# Where the defect count disappears

I have a worked example of small pMOSFETs after a bias-temperature stress: the threshold shift has mean $\mu = 30$ mV and standard deviation $\sigma = 15$ mV over the set. I want the mean number $N$ of charged defects per device and the mean shift $\eta$ that each one causes. The model gives each device a Poisson number of defects with exponentially distributed steps. It also lets the local Poisson mean differ from device to device, with relative spread $c$. I have just plotted the balance for four assumed values of $c$.

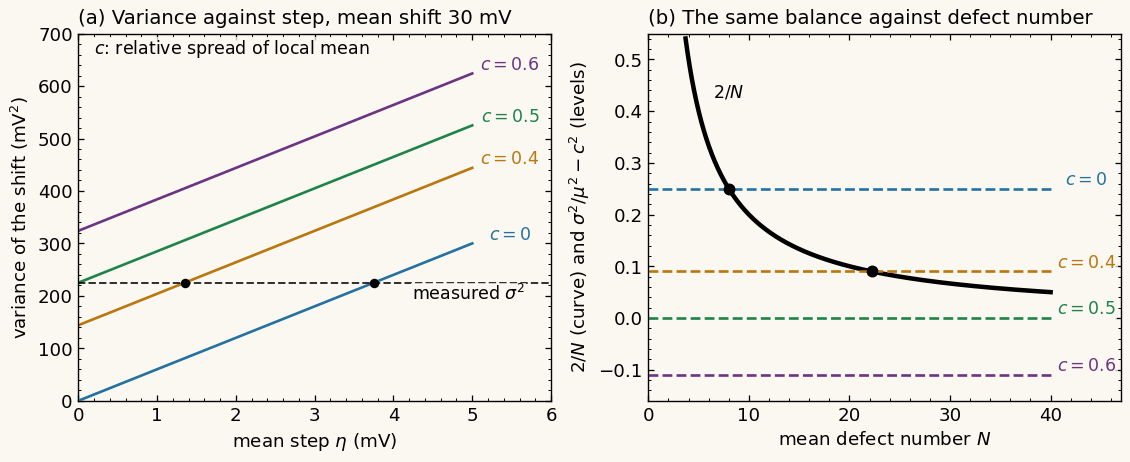

Four values of $c$, but only two black dots in each panel. The purple line in (a) stays above the dashed line throughout. The green one touches it only at the left edge, where the step has shrunk to nothing. Somewhere between orange and green, the answer runs away.

The lines in (a) are parallel, so $c$ doesn't change how the step size enters. It only lifts the starting point. That fits a variance made of two separate parts:

$$\sigma^2 = 2\mu\eta + c^2\mu^2 .$$

The first part is graininess: random defect numbers and unequal steps. The second is the spread of the local means, which would remain even if charge arrived as a smooth fluid.

**Suspicion:** the solution vanishes because finer grains can remove only the first part.

**Test, on the green line.** Keep the mean shift at 30 mV and make the steps ever smaller.

- $\eta = 0.375$ mV, so $N = 80$: graininess gives $2 \times 30 \times 0.375 = 22.5$ mV². The local means give $0.25 \times 900 = 225$ mV². Total 247.5 mV², too broad.
- $\eta = 0.0375$ mV, so $N = 800$: total 227.25 mV², still too broad.

More defects help less and less, and no finite number is enough. In (b) this is the black curve sinking towards the green level without ever reaching it. For purple, the local means alone already exceed the whole variance, and graininess can't be negative.

So the solution exists only for

$$c < \frac{\sigma}{\mu} = 0.5 .$$

This is a bound on the device-to-device spread, obtained without knowing a single defect's step. It assumes that the readout adds neither noise nor offset.

Now the orange case, which does have a solution. Read the step under its dot in (a) and divide 30 mV by it. The result should be the defect number under the orange dot in (b), and it is. Compared with blue, the count has grown almost threefold, though mean and variance are exactly the same.

How abrupt is the runaway? Dividing the balance by $\mu^2$ gives

$$N = \frac{2}{\sigma^2/\mu^2 - c^2}.$$

For $c = 0.1$ this is $2/0.24 = 8.3$, hardly different from the blue dot. For $c = 0.45$ it is $2/0.0475 = 42$, just beyond the right end of the drawn curve. The first tenth of spread costs almost nothing. The small move from 0.40 to 0.45 nearly doubles the count, because a small remainder now sits in the denominator.

That changes how I read a large inferred $N$ here. It can mean that most of the scatter has been assigned to differences between devices, leaving little for the defects to explain. Mean and variance can't choose between blue and orange, since both fit exactly.

**Next idea:** measure neighbouring transistors in pairs. If two neighbours share the same local mean but collect their defects independently, that mean cancels in the difference of their shifts. Half the variance of the difference is then $2\mu\eta$, the graininess alone. I'd expect 225 mV² if blue is right and $225 - 144 = 81$ mV² if orange is. Whatever is missing from 225 mV² is the height of the starting point in (a), so the pairs would tell me which line to use, instead of leaving me to pick a value of $c$.